# Reflection back into a guide from an angled facet

## 1. Result and conventions

A guided mode meets an end facet whose normal is tilted by a small angle $\theta$ from the guide axis. Part of the light returns into the same mode, travelling backward. For a mode that is Gaussian in the tilt plane, the returned fraction of power is

$$R = R_0\,\exp\!\left[-\left(\frac{2\pi n w\theta}{\lambda}\right)^2\right],\qquad R_0=\left(\frac{n-1}{n+1}\right)^2 .$$

Conventions:

- $\lambda$ is the vacuum wavelength and $k_0=2\pi/\lambda$.
- The time factor is $e^{-i\omega t}$, so $e^{i\beta z}$ with $\beta>0$ travels toward $+z$.
- $\beta$ is the propagation constant of the mode, and $n=\beta/k_0$ is its effective index.
- $w$ is the $1/e$ radius of the field: the field varies as $e^{-x^2/w^2}$ and the intensity as $e^{-2x^2/w^2}$.
- $\theta$ is in radians, in the $xz$ plane, with $0<\theta<\pi/2$. We write $T=\tan\theta$.
- The guide fills $z<Tx$. Vacuum fills $z>Tx$.

The plan is to find the backward amplitude from an integral over the facet, evaluate it for a Gaussian, and then take the small-angle limit.

## 2. Premises

**P1. Scalar field.** The field is described by one component $u$, directed along $y$, hence normal to the plane of incidence. In the guide it obeys

$$\nabla^2u+k_0^2\,\varepsilon(x,y)\,u=0,$$

where $\varepsilon$ is the square of the local refractive index. It is real and does not depend on $z$.

**P2. Gaussian mode.** The incident field has unit amplitude:

$$u_f=\psi(x,y)\,e^{i\beta z},\qquad \psi=X(x)\,Y(y),\qquad X=e^{-x^2/w^2}.$$

$Y$ is real, and it and its derivative fall off fast enough for the integrals below to converge and for side surfaces at large $|y|$ to contribute nothing.

**P3. Local reflection.** At the facet the reflected field $u_r$ is related to the incident one as for a plane wave in a medium of index $n$, incident at angle $\theta$:

$$u_r=r\,u_f,\qquad \partial_\nu u_r=-r\,\partial_\nu u_f .$$

Here $\partial_\nu$ is the derivative along the outward normal and $r$ is one number for the whole facet. We require $n\sin\theta<1$, so that a refracted wave leaves the guide, and $n>1$.

**P4. Backward mode.** The reflected field and its gradient are bounded. Far behind the facet,

$$u_r=b\,\psi\,e^{-i\beta z}+v .$$

The remainder $v$ has no overlap with the mode in the limit: $\int\psi v\,dx\,dy\to0$ and $\int\psi\,\partial_zv\,dx\,dy\to0$ as $z\to-\infty$. The integrals cover the part of the plane that lies inside the guide.

The forward and backward modes have the same transverse field and the same $\beta$, so their powers are in the ratio of their squared amplitudes. The quantity sought is therefore $R=|b|^2$.

**A profile that satisfies P2.** Differentiation gives

$$\frac{X''}{X}=\frac{4x^2}{w^4}-\frac{2}{w^2}.$$

Take the model profile $\varepsilon=\varepsilon_y(y)-4x^2/(k_0^2w^4)$, and let $Y$ obey $Y''+k_0^2\varepsilon_yY=(\beta^2+2/w^2)Y$. Adding the pieces,

$$\frac{X''}{X}+\frac{Y''}{Y}+k_0^2\varepsilon=\beta^2 ,$$

which is the mode equation. The Gaussian in $x$ then solves P1 without further approximation.

## 3. The plane-wave reflection coefficient

The number $r$ in P3 follows from continuity of $u$ and $\partial_\nu u$ at the boundary. Let the refracted wave have amplitude $\tau$ and angle $\theta'$ from the normal, with $\sin\theta'=n\sin\theta$. The two conditions are

$$1+r=\tau,\qquad n\cos\theta\,(1-r)=\tau\cos\theta' .$$

Eliminate $\tau$ and solve:

$$r(\theta)=\frac{n\cos\theta-\cos\theta'}{n\cos\theta+\cos\theta'},\qquad \cos\theta'=\sqrt{1-n^2\sin^2\theta}.$$

At $\theta=0$ this gives $r(0)=(n-1)/(n+1)$ and $r(0)^2=R_0$.

For later use, expand to second order in $\theta$. The numerator is

$$n-1+\tfrac12(n^2-n)\theta^2=(n-1)\left(1+\tfrac12n\theta^2\right),$$

and the denominator is

$$n+1-\tfrac12(n^2+n)\theta^2=(n+1)\left(1-\tfrac12n\theta^2\right).$$

Their quotient gives

$$r(\theta)=r(0)\left[1+n\theta^2+O(\theta^4)\right].$$

## 4. From the back plane to the facet

Both $u_f$ and $u_r$ obey the equation in P1. Multiply the equation for $u_r$ by $u_f$, multiply the equation for $u_f$ by $u_r$, and subtract. The terms with $\varepsilon$ cancel:

$$\nabla\cdot\left(u_f\nabla u_r-u_r\nabla u_f\right)=0 .$$

Integrate over the region $-L<z<Tx$. By the divergence theorem the total outward flux vanishes. The boundary has three parts:

1. The facet, with outward normal $\boldsymbol\nu=(-\sin\theta,0,\cos\theta)$.
2. The back plane $z=-L$, with outward normal along $-z$.
3. Side surfaces at large $x$ and large $|y|$. Every term contains $\psi$ or its gradient, multiplied by a bounded field. The depth of the region grows linearly with $x$, while the Gaussian falls faster than any power of $x$. With the decay of $Y$ from P2, these surfaces contribute nothing in the limit.

Hence

$$\int_{\text{facet}}\!\left(u_f\partial_\nu u_r-u_r\partial_\nu u_f\right)dS=\int_{z=-L}\!\left(u_f\partial_zu_r-u_r\partial_zu_f\right)dx\,dy .$$

**Right side.** Insert P4. The backward mode gives

$$\psi e^{i\beta z}(-i\beta b\psi e^{-i\beta z})-b\psi e^{-i\beta z}(i\beta\psi e^{i\beta z})=-2i\beta b\,\psi^2 .$$

The remainder gives $e^{i\beta z}\int\psi(\partial_zv-i\beta v)\,dx\,dy$, which tends to zero by P4. The back plane lies inside the guide for $x>-L/T$. As $L\to\infty$ this range becomes the whole line, so the right side tends to

$$-2i\beta bN,\qquad N=\int\psi^2\,dx\,dy .$$

**Left side.** Insert P3:

$$u_f(-r\,\partial_\nu u_f)-r\,u_f\,\partial_\nu u_f=-2r\,u_f\,\partial_\nu u_f .$$

Equating the two sides gives

$$b=\frac{r}{i\beta N}\int_{\text{facet}}u_f\,\partial_\nu u_f\,dS .$$

The backward amplitude is now expressed through the known incident mode on the facet.

## 5. Reduction to an overlap integral

Use $x$ and $y$ as coordinates on the facet $z=Tx$. The area element is $dS=dx\,dy/\cos\theta$, so

$$\partial_\nu u_f\,dS=\left(\partial_z-T\partial_x\right)u_f\,dx\,dy=\left(i\beta\psi-T\,\partial_x\psi\right)e^{i\beta Tx}\,dx\,dy .$$

The derivatives are taken before $z=Tx$ is inserted. The other factor is $u_f=\psi e^{i\beta Tx}$. Therefore

$$b=\frac{r}{i\beta N}\int\left(i\beta\psi^2-T\psi\,\partial_x\psi\right)e^{2i\beta Tx}\,dx\,dy .$$

Define

$$J=\int\psi^2\,e^{2i\beta Tx}\,dx\,dy .$$

The first term of the integral is $i\beta J$. For the second, write $\psi\,\partial_x\psi=\tfrac12\partial_x(\psi^2)$ and integrate by parts. The boundary terms vanish because $\psi$ does:

$$\int\psi\,\partial_x\psi\;e^{2i\beta Tx}\,dx\,dy=-\tfrac12(2i\beta T)J=-i\beta TJ .$$

The second term, with its factor $-T$, is thus $+i\beta T^2J$. Adding the two,

$$b=r\,(1+T^2)\,\frac{J}{N}=\frac{r}{\cos^2\theta}\,\frac{J}{N}.$$

The phase in $J$ is $2\beta Tx$. It is twice the phase $\beta Tx$ gained by the incident mode over the extra depth $Tx$, since the light crosses that depth once in each direction.

**Position of the facet.** Replace the facet by $z=Tx+d$. The two factors $u_f$ and $\partial_\nu u_f$ each acquire $e^{i\beta d}$, so $b$ acquires $e^{2i\beta d}$ and $|b|^2$ is unchanged. A sideways shift of the facet by $x_0$ is the case $d=-Tx_0$. The returned power therefore does not depend on the point about which the facet is rotated.

## 6. The Gaussian integral

The factor $\int Y^2dy$ occurs in both $J$ and $N$ and cancels. With $q=2\beta T$,

$$\frac JN=\frac{\int_{-\infty}^{\infty}e^{-2x^2/w^2+iqx}\,dx}{\int_{-\infty}^{\infty}e^{-2x^2/w^2}\,dx}.$$

Complete the square:

$$-\frac{2x^2}{w^2}+iqx=-\frac{2}{w^2}\left(x-\frac{iqw^2}{4}\right)^2-\frac{q^2w^2}{8}.$$

The integrand has no singularities, and it vanishes at both ends of the strip between the real line and the shifted line. By Cauchy's theorem the shift leaves the integral unchanged. The remaining Gaussian integrals cancel:

$$\frac JN=e^{-q^2w^2/8}=e^{-\beta^2w^2T^2/2}.$$

Squaring $b$ doubles this exponent. Under P1 to P4,

$$\boxed{R=\frac{r(\theta)^2}{\cos^4\theta}\;\exp\!\left[-(\beta w\tan\theta)^2\right]}$$

## 7. The small-angle law

Two quantities have to be kept apart: the angle $\theta$, and the phase parameter

$$s=\beta w\theta=\frac{2\pi nw\theta}{\lambda}.$$

A small $\theta$ does not force $s$ to be small, because $\beta w$ can be large. Take $\theta\to0$ at fixed $s$ and fixed $n$. Then

$$r(\theta)^2\to R_0,\qquad \cos^{-4}\theta\to1,\qquad (\beta w\tan\theta)^2=s^2\,\frac{\tan^2\theta}{\theta^2}\to s^2 ,$$

and the boxed formula becomes

$$\boxed{R=R_0\,e^{-s^2}=R_0\exp\!\left[-\left(\frac{2\pi nw\theta}{\lambda}\right)^2\right]}$$

**First correction.** Use three expansions:

- $r(\theta)^2=R_0(1+2n\theta^2+\dots)$, from Section 3.
- $\cos^{-4}\theta=1+2\theta^2+\dots$
- $\tan^2\theta/\theta^2=1+\tfrac23\theta^2+\dots$

At fixed $s$ they combine to

$$\frac{R}{R_0e^{-s^2}}=1+\left[2(1+n)-\tfrac23s^2\right]\theta^2+O(\theta^4).$$

The small-angle law thus requires the magnitude of the second term to be small compared with one. The correction is positive for $s^2<3(1+n)$ and negative for larger $s$, as long as the terms of order $\theta^4$ can be dropped.

## 8. The same exponent from the angular spectrum

The overlap can be evaluated a second time, in transverse wavenumber $\kappa$. The Fourier transform of $e^{-x^2/w^2}$ is proportional to $e^{-w^2\kappa^2/4}$. Multiplication by $e^{iqx}$ shifts a spectrum by $q$. By Parseval's theorem,

$$\frac JN=\frac{\int e^{-w^2\kappa^2/4}\,e^{-w^2(\kappa-q)^2/4}\,d\kappa}{\int e^{-w^2\kappa^2/2}\,d\kappa}.$$

The exponent in the numerator is

$$-\frac{w^2}{4}\left[\kappa^2+(\kappa-q)^2\right]=-\frac{w^2}{2}\left(\kappa-\frac q2\right)^2-\frac{w^2q^2}{8},$$

which returns $J/N=e^{-q^2w^2/8}$.

This form has a direct geometrical reading. For small angles a plane-wave component at angle $\alpha$ to the axis has $\kappa=\beta\alpha$. The shift $q=2\beta T$ then corresponds to a rotation by $2\theta$, the angle through which a mirror tilted by $\theta$ turns a beam. The amplitude spectrum falls to $1/e$ at $\kappa=2/w$, hence at the angle

$$\theta_0=\frac{2}{\beta w}=\frac{\lambda}{\pi nw}.$$

In terms of this half-angle, $s=2\theta/\theta_0$ and

$$R=R_0\,e^{-(2\theta/\theta_0)^2}.$$

A wider mode has a narrower spectrum, so a given tilt separates the reflected spectrum from that of the mode more fully.

## 9. Consequences

All formulas here use the small-angle law.

**Return level.** On a decibel scale,

$$10\log_{10}R=10\log_{10}R_0-\frac{10}{\ln10}\left(\frac{2\pi nw\theta}{\lambda}\right)^2 .$$

The tilt contributes a term quadratic in $\theta$ and quadratic in $w$. At fixed $n$ and $\lambda$, doubling the mode radius has the same effect on this term as doubling the angle.

**Tilt for a required return.** For a target $R_t\le R_0$, take the logarithm of the law and solve:

$$\theta=\frac{\lambda}{2\pi nw}\sqrt{\ln\frac{R_0}{R_t}} .$$

At fixed $n$, $\lambda$ and $R_t$ the required angle is inversely proportional to $w$. The result has to satisfy the small-angle condition of Section 7; otherwise the boxed formula of Section 6 is solved for $\theta$ instead.

**Sensitivity to the angle.** Differentiation gives

$$\frac{d\ln R}{d\theta}=-2\beta^2w^2\theta .$$

A small angular error $\delta\theta$ changes $\ln R$ by $-2s^2\,\delta\theta/\theta$ to first order. The relative error of the angle is thus multiplied by $2s^2$.

**Other measures of width.** The mode-field diameter is $D=2w$, and then $s=\pi nD\theta/\lambda$. The full width $F$ of the intensity at half maximum follows from $e^{-2(F/2)^2/w^2}=\tfrac12$, which gives $F=w\sqrt{2\ln2}$. In that measure,

$$s^2=\frac{1}{2\ln2}\left(\frac{2\pi nF\theta}{\lambda}\right)^2 .$$

**Elliptical mode, tilt in any direction.** Let $Y=e^{-y^2/w_y^2}$, write $w_x$ for $w$, and let the facet be $z=T(x\cos\varphi+y\sin\varphi)$. Keep the scalar equation and the reflection rule of P3 for this direction too, with $r\to r(0)$ as $\theta\to0$. The reduction of Section 5 holds with $x$ replaced by the coordinate along the tilt, so

$$J=\int\psi^2\,e^{iq(x\cos\varphi+y\sin\varphi)}\,dx\,dy .$$

This is a product of two integrals of the type in Section 6, with $q\cos\varphi$ and $q\sin\varphi$ in place of $q$. Hence

$$R=R_0\exp\!\left[-\beta^2\theta^2\left(w_x^2\cos^2\varphi+w_y^2\sin^2\varphi\right)\right].$$

For a given angle the return is smallest when the tilt lies along the wider axis of the mode.

## 10. Numerical illustration: a silicon nitride spot-size converter

A model silicon nitride spot-size converter ends at a facet to vacuum. Its mode has the field radius $w=$ 1.5 µm in the tilt plane. The vacuum wavelength is 1.55 µm and the facet is tilted by 8°. The effective index at the facet is assumed to be $n=$ 1.5. The returned power below is that of this model.

1. The tilt in radians is $\theta=$ 0.1396.
2. The mode radius in phase units is $\beta w=2\pi nw/\lambda=$ 9.12.
3. The phase parameter is $s=\beta w\theta=$ 1.27.
4. The reflectance without tilt is $R_0=$ 0.0400.
5. The tilt multiplies it by $e^{-s^2}=$ 0.198.
6. The small-angle law gives $R=$ 0.00790, a return level of -21.0 dB.

The condition $n\sin\theta<1$ is met, since $n\sin\theta=$ 0.209. The boxed formula of Section 6, which keeps the full angular dependence, gives $R=$ 0.00853. This is 8.0 percent above the small-angle value.

The return level of Section 9, taken from the small-angle law, is plotted against the tilt for the radius $w=$ 1.5 µm and for half and twice that radius, with $\lambda=$ 1.55 µm and $n=$ 1.5 held fixed. All three curves start at -14.0 dB and fall quadratically with the angle, more steeply for a wider mode. Each doubling of the radius halves the tilt at which a given level below the starting value is reached.

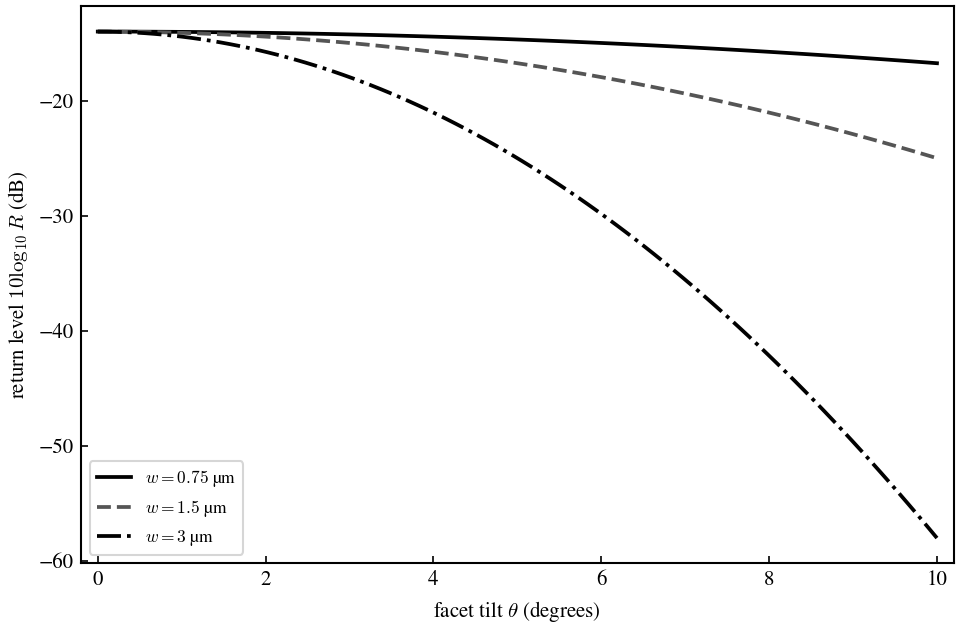

